# How the Li⁺ core radius responds to change: predictions from a floating Gaussian

## The model

Two electrons of opposite spin share one spherical Gaussian orbital,

$$\varphi(\mathbf r)=\left(\frac{2a}{\pi}\right)^{3/4}e^{-a|\mathbf r-\mathbf c|^2}.$$

The exponent $a$ and the centre $\mathbf c$ are both varied to minimise the energy, so the orbital can change its size and float away from a nucleus. The nuclei are fixed point charges $Z_A$, and the Hamiltonian is non-relativistic. We use atomic units, $\hbar=m_e=e=4\pi\varepsilon_0=1$, with lengths in bohr and energies in hartree. The radii and responses found below are those of this one-orbital model.

Define the **radius** of the pair as $\rho=a^{-1/2}$, the distance from the centre at which the orbital has fallen by a factor of $\mathrm e$. With $r$ measured from the centre, the density of one electron and its mean square extent are

$$n(r)=\left(\frac{2}{\pi\rho^2}\right)^{3/2}e^{-2r^2/\rho^2},\qquad \langle r^2\rangle=\frac34\rho^2 .$$

For a single nucleus with $Z=3$, the optimised $\rho$ is the Li⁺ core radius. We shall change one condition at a time and ask for the sign and size of the change in $\rho$. At each **Predict**, write down an answer before reading on.

## The energy of the pair

For a determinant with one doubly occupied orbital, the Hartree–Fock energy is twice the one-electron energy, plus one Coulomb integral $J$, plus the nuclear repulsion $V_{nn}$. There is no exchange term between opposite spins.

> **Predict.** How do the kinetic and Coulomb energies scale with $\rho$? What stops the pair from collapsing onto the nucleus?

The kinetic energy contains two derivatives and scales as $\rho^{-2}$. The Coulomb energies of a centred cloud scale as $\rho^{-1}$. At small $\rho$ the positive kinetic term therefore wins. For the two electrons together it is $\int|\nabla\varphi|^2\,d^3r=3a=3/\rho^2$.

For the attraction, take a nucleus at distance $d$ from the centre and set $u=\sqrt2\,d/\rho$. The fraction of the cloud lying within the distance $d$ of its centre is

$$q(u)=\int_0^d4\pi r^2n\,dr=\operatorname{erf}u-\frac{2u}{\sqrt\pi}e^{-u^2}. \tag{1}$$

By Gauss's law the inner part acts as a point charge, while each outer shell contributes its charge divided by its own radius. The mean inverse distance of an electron from the nucleus is thus

$$\frac{q(u)}{d}+\int_d^\infty4\pi r\,n\,dr=\frac{\operatorname{erf}u}{d},$$

which tends to $2\sqrt{2/\pi}/\rho$ as $d\to0$.

The separation of the two electrons is the difference of two independent Gaussian vectors. It is itself Gaussian, with twice the variance, so its mean inverse length is smaller by a factor $\sqrt2$. This gives $J=2/(\sqrt\pi\rho)=2\sqrt{a/\pi}$. With $d_A$ the distance from the centre to nucleus $A$, the total is

$$E=3a+2\sqrt{\frac a\pi}-2\sum_AZ_A\frac{\operatorname{erf}(\sqrt{2a}\,d_A)}{d_A}+V_{nn}. \tag{2}$$

## Two tools for prediction

> **Predict.** Does a nucleus far outside the cloud have any direct effect on the radius?

A spherical cloud acts on an outside charge as a point charge would, whatever its radius. We therefore expect a nucleus to act on $\rho$ to the extent that the cloud reaches it. Differentiating (2) at fixed centre confirms this:

$$\frac{\partial E}{\partial\rho}=-\frac6{\rho^3}-\frac{2}{\sqrt\pi\,\rho^2}+\frac{4\sqrt2}{\sqrt\pi\,\rho^2}Z_w,\qquad Z_w=\sum_AZ_A\,e^{-2d_A^2/\rho^2}.$$

The **weighted charge** $Z_w$ counts each nucleus in proportion to the electron density at its position, relative to the density at the centre. Setting the derivative to zero gives the first tool, the radius equation:

$$\rho=\frac{C}{Z_w-\sigma},\qquad C=\frac{3\sqrt\pi}{2\sqrt2},\qquad \sigma=\frac1{2\sqrt2}. \tag{3}$$

The constant $\sigma$, equal to 0.354, comes from $J$ and acts as a screening charge. When a nucleus lies off centre, $Z_w$ depends on $\rho$ and (3) is an implicit equation.

The second tool follows from differentiating one attraction term of (2) with respect to $d_A$. Nucleus $A$ and the pair attract each other with a force

$$f_A=\frac{2Z_A\,q(u_A)}{d_A^2},\qquad u_A=\frac{\sqrt2\,d_A}{\rho}. \tag{4}$$

The centre settles where the forces on the pair balance.

## The reference state

With one nucleus, the force (4) pulls the centre onto it. Then $Z_w=Z$, and for $Z>\sigma$

$$E(\rho)=\frac3{\rho^2}-\frac{6}{\rho_0\,\rho},\qquad \rho_0=\frac{C}{Z-\sigma}=\frac{3\sqrt\pi}{2\sqrt2Z-1}. \tag{5}$$

The minimum lies at $\rho=\rho_0$, where

$$E_0=-\frac3{\rho_0^2}=-\frac{(2\sqrt2Z-1)^2}{3\pi},\qquad E''(\rho_0)=\frac6{\rho_0^4}. \tag{6}$$

For Li⁺ the core radius is 0.7104 bohr, or 37.6 pm, and the energy is −5.945 hartree. By (3), a small change in the weighted charge moves the radius by

$$\frac{\delta\rho}{\rho_0}=-\frac{\delta Z_w}{Z-\sigma}. \tag{7}$$

Below, a "leading-order" value comes from an expansion such as (7). A "full" value comes from solving the model's equations without expansion.

## Change 1: add a proton to the nucleus

> **Predict.** Raising $Z$ from 3 to 4 turns Li⁺ into Be²⁺. If the radius scaled as $1/Z$, it would fall by one quarter. Is the fall larger or smaller than that?

**Reasoning.** The pair responds to the screened charge $Z-\sigma$. One added proton is a larger fraction of $Z-\sigma$ than of $Z$, so the radius should fall by more than one quarter.

**Calculation.** Equation (7) with $\delta Z_w=1$ gives a leading-order change of −37.8 %. The full result from (5) is

$$\frac{\rho}{\rho_0}-1=-\frac{1}{Z+1-\sigma},$$

or −27.4 %, and the new radius is 0.516 bohr. The fall exceeds one quarter. It is smaller than the leading-order estimate because $1/(Z-\sigma)$ is convex and lies above its tangent.

## Change 2: take one electron away

> **Predict.** Does going from Li⁺ to Li²⁺ shrink the orbital more or less than adding a proton did?

**Reasoning.** The departing electron screened a charge $\sigma$, which is less than 1. Removing it should act like adding that fraction of a proton: a contraction, but a smaller one.

**Calculation.** Multiply $J$ by a factor $g$. In (3) this replaces $\sigma$ by $g\sigma$, so $\rho=C/(Z-g\sigma)$. At $g=0$ the energy is twice that of one electron in the same Gaussian, so the optimum radius is that of the one-electron ion. The leading-order change for $\delta g=-1$ is $-\sigma/(Z-\sigma)$, or −13.4 %. The full change is

$$\frac{\rho}{\rho_0}-1=-\frac{\sigma}{Z},$$

or −11.8 %, which gives a radius of 0.627 bohr.

> **Predict.** The effect of the repulsion on the radius fades as $1/Z$. Does the model energy then approach the true ground-state energy at large $Z$?

It does not. The true energy of the two-electron Hamiltonian is at least $-Z^2$, the energy of two hydrogenic 1s electrons, because the repulsion is positive. By the variational principle it is at most $-Z^2+5Z/8$, the expectation value for those two electrons with their repulsion included. Its ratio to $-Z^2$ therefore tends to 1, and (6) gives

$$\lim_{Z\to\infty}\frac{E_0}{E_{\rm true}}=\frac{8}{3\pi},$$

which is 0.849. The same factor appears at $g=0$, where the model gives $-8Z^2/(3\pi)$ against $-Z^2$. The shortfall in this limit thus comes from the Gaussian shape of the orbital.

## Change 3: put the ion in a cage

Let each electron feel an added potential energy $\tfrac12kr^2$, centred on the nucleus. We take an assumed stiffness $k$ of 1 hartree/bohr² for this model cage.

> **Predict.** The cage squeezes the pair. With what power of $\rho_0$ does the fractional change grow? Is Be²⁺ more or less compressible than Li⁺?

**Reasoning.** The cage energy is of order $k\rho_0^2$, and the energy that sets the size of the free ion is of order $1/\rho_0^2$. The fractional contraction should go as their ratio, $k\rho_0^4$. The smaller ion should be the stiffer one.

**Calculation.** The nucleus and the cage both hold the centre at the origin. The cage adds $W=k\langle r^2\rangle=\tfrac34k\rho^2$ to the energy. To first order in $k$, the condition for a minimum is $E''(\rho_0)\,\delta\rho+W'(\rho_0)=0$. With (6),

$$\frac{\delta\rho}{\rho_0}=-\kappa,\qquad \kappa=\frac{k\rho_0^4}{4}. \tag{8}$$

For Li⁺ this is −6.37 %. For Be²⁺ the leading-order response is 0.277 times as large.

For the full result, differentiate the sum of (5) and $W$ and put $x=\rho/\rho_0$:

$$x+\kappa x^4=1 .$$

The left side increases with positive $x$, so there is one positive root, and it lies below 1. It corresponds to a change of −5.15 %. Since $1-x=\kappa x^4<\kappa$, the full contraction is smaller than the leading-order one for every positive $k$.

## Change 4: apply a uniform electric field

Hold the nucleus fixed and apply a field of strength $F$, here 0.5 atomic units. The centre moves a distance $d$ against the field, which adds $-2Fd$ to the energy. This term has no lower bound at large $d$, so we follow the local minimum that grows out of the reference state.

> **Predict.** The added term does not contain $\rho$. Does the radius change at all? If it does, with which sign, and with which power of $F$?

**Reasoning.** The field leaves the form of (3) unchanged, but it moves the density maximum off the nucleus. The weighted charge falls to $Z_w=Ze^{-u^2}$, so the pair must swell. The displacement is linear in a weak field and the loss of weighted charge is quadratic in the displacement. The swelling should therefore go as $F^2$.

**Calculation.** The restoring force (4) balances the pull $2F$ when

$$F=\frac{Z\,q(u)}{d^2}. \tag{9}$$

For small $u$, equation (1) gives $q\approx4u^3/(3\sqrt\pi)$, so that $F\approx8\sqrt2\,Zd/(3\sqrt\pi\rho^3)$. To leading order we may put $\rho=\rho_0$ and use $3\sqrt\pi=2\sqrt2\,(Z-\sigma)\rho_0$. The induced dipole moment is $2d=\alpha F$, with the model polarisability

$$\alpha=\frac{Z-\sigma}{2Z}\,\rho_0^4 ,$$

which is 0.112 bohr³ for Li⁺. Now insert $\delta Z_w=-Zu^2=-2Zd^2/\rho_0^2$ into (7):

$$\frac{\delta\rho}{\rho_0}=\frac{\alpha\rho_0^2F^2}{4}=\frac{Z-\sigma}{8Z}\,\rho_0^6F^2. \tag{10}$$

The leading-order displacement is 0.0281 bohr and the swelling is 0.354 %.

For the full solution, use $u$ as the unknown. Equation (3) gives $\rho=C/(Ze^{-u^2}-\sigma)$, the displacement is $d=u\rho/\sqrt2$, and (9) becomes one equation for $u$. Its solution has a displacement of 0.0284 bohr and a swelling of 0.362 %. Both exceed the leading-order values.

If the centre were pinned to the nucleus, $Z_w$ would stay at $Z$, and both the dipole and the swelling would vanish. In this model the response to a uniform field comes from the floating of the centre.

## Change 5: bring up a charged neighbour

Place a point charge $Q=\pm1$ at a distance $R$ of 3 bohr from the lithium nucleus, with both held fixed.

> **Predict.** A proton added to the nucleus shrank the core. Does a proton placed next to the ion shrink it too? What does a negative neighbour do?

**Reasoning.** There are two effects. The neighbour adds its own term to $Z_w$, which shrinks the core when $Q$ is positive. This direct effect carries the weight $e^{-2R^2/\rho_0^2}$. The neighbour also exerts a field of magnitude $|Q|/R^2$, which displaces the centre and swells the core for either sign of $Q$. At large $R$ a power law outlasts a Gaussian, so a distant neighbour of either sign should make the core grow.

**Calculation.** For $R\gg\rho_0$, equations (7) and (10) give the leading term of each effect:

$$\frac{\delta\rho}{\rho_0}\approx-\frac{Q\,e^{-2R^2/\rho_0^2}}{Z-\sigma}+\frac{Z-\sigma}{8Z}\,\frac{\rho_0^6Q^2}{R^4}. \tag{11}$$

At our distance the first term has magnitude 1.22 × 10⁻¹⁶, and the second is 1.75 × 10⁻⁴. The second dominates, and the core swells.

For the full solution, count $d$ as positive towards the neighbour, and put $u=\sqrt2\,d/\rho$ and $v=\sqrt2\,(R-d)/\rho$. Since $q$ is an odd function, the force balance and the weighted charge take the same form for both signs of $d$:

$$Z\,\frac{q(u)}{u^2}=Q\,\frac{q(v)}{v^2},\qquad Z_w=Ze^{-u^2}+Qe^{-v^2}. \tag{12}$$

Solving these together with (3) gives a swelling of 0.0177 % for $Q=+1$ and 0.0174 % for $Q=-1$. The positive neighbour has the larger effect, because it draws the centre towards itself, where its field is stronger. The negative neighbour pushes the centre into a weaker field.

> **Predict.** Move the proton inwards. Does the core keep swelling all the way?

It cannot, because at $R=0$ we recover Change 1, a contraction. The response must pass through zero on the way. There $\rho=\rho_0$, so $Z_w=Z$, which requires

$$Z\,(1-e^{-u^2})=Qe^{-v^2}.$$

Together with the force balance in (12), this fixes $u$ and $v$. The distance is then $R=(u+v)\rho_0/\sqrt2$, which comes to 0.925 bohr, or 1.30 core radii. At this distance the weighted charge supplied by the proton equals the weighted charge lost by moving the centre off the lithium nucleus.

The distance $R$ is varied in the plot, which compares the change in radius from (3) and (12), for $Z=3$ and $Q=\pm1$, with the field term of (11). Far away, both neighbours swell the core by nearly the same amount, following the $R^{-4}$ law. Closer in, the negative charge swells it ever more, while the swelling caused by the proton passes through a maximum and turns into a contraction inside 0.925 bohr.

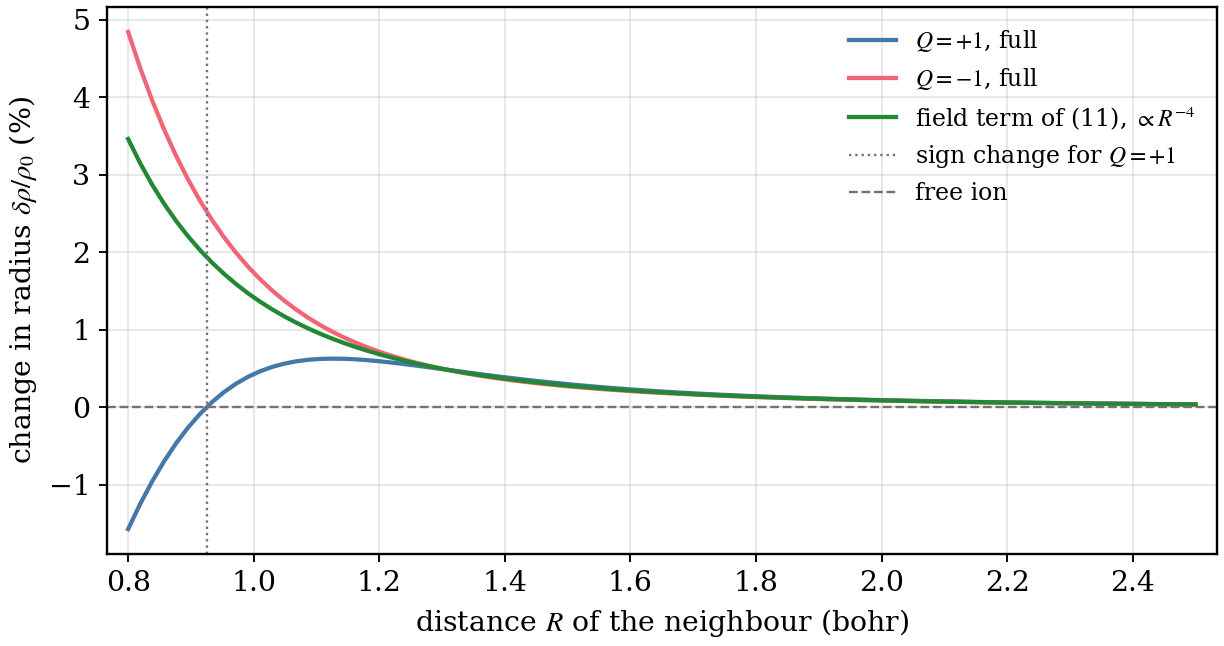

## Change 6: split the nucleus

Divide the charge $Z$ into two model charges $Z/2$ held a distance $s$ apart, here 0.2 bohr. Keep the centre at the midpoint, where the two forces (4) cancel.

> **Predict.** The total charge is unchanged. Which way does the radius move, and is the change linear in $s$?

**Reasoning.** Both halves now sit away from the density maximum, each at $d=s/2$. The weighted charge falls, so the pair swells. The density has zero slope at its maximum, so the effect should be quadratic in $s$.

**Calculation.** Here $u=s/(\sqrt2\rho)$ and $Z_w=Ze^{-s^2/(2\rho^2)}$. Equation (7) gives

$$\frac{\delta\rho}{\rho_0}=\frac{Z}{Z-\sigma}\,\frac{s^2}{2\rho_0^2},$$

which is 4.49 % for $Z=3$. Solving (3) in full gives 4.23 %.

> **Predict.** Now take total charge $Z=2$, so that the halves are the protons of H₂, and let $s$ adjust. What fraction of the cloud must lie within the distance $s/2$ of the centre for the protons to be in equilibrium?

Each half is pushed outwards by the force $(Z/2)^2/s^2$. By (4) it is pulled inwards by the force $Zq(u)/(s/2)^2$. These balance when

$$q(u)=\frac{Z}{16},$$

so for H₂ the fraction is one eighth. The root is $u=$ 0.5884, and the weighted charge $2e^{-u^2}$ is 1.41. Equation (3) then gives a radius of 1.772 bohr, which is 2.49 times the Li⁺ core radius. The model bond length is $s=\sqrt2\,u\rho=$ 1.474 bohr.

To find the energy, scale all lengths by a factor $t$. The kinetic part $T$ and the Coulomb part $V$ of (2) become $T/t^2$ and $V/t$. The energy is stationary at $t=1$, so $V=-2T$ and $E=-T=-3/\rho^2$. For H₂ this is −0.956 hartree, including the repulsion of the protons.

## The responses side by side

| Change made to Li⁺ | What acts on the radius | Leading order (%) | Full (%) |
|---|---|---|---|
| One more proton in the nucleus | $Z_w$ rises | −37.8 | −27.4 |
| One electron removed | screening is lost | −13.4 | −11.8 |
| Harmonic cage | added energy grows with $\rho$ | −6.37 | −5.15 |
| Uniform field | centre moves, $Z_w$ falls | +0.354 | +0.362 |
| Neighbour with $Q=+1$ | centre moves, $Z_w$ falls | +0.0175 | +0.0177 |
| Neighbour with $Q=-1$ | centre moves, $Z_w$ falls | +0.0175 | +0.0174 |
| Split nucleus | charge moves, $Z_w$ falls | +4.49 | +4.23 |

> **Predict.** Apply the field of Change 4 to an ion in a cage. What stiffness keeps the radius at $\rho_0$, and how must it change if the field is doubled?

To leading order the two responses add. The contraction (8) cancels the swelling (10) when $k\rho_0^4/4=\alpha\rho_0^2F^2/4$, that is, when

$$k=\frac{\alpha F^2}{\rho_0^2}.$$

For Li⁺ in our field this is 0.0556 hartree/bohr². To the same order, doubling the field calls for a cage four times as stiff.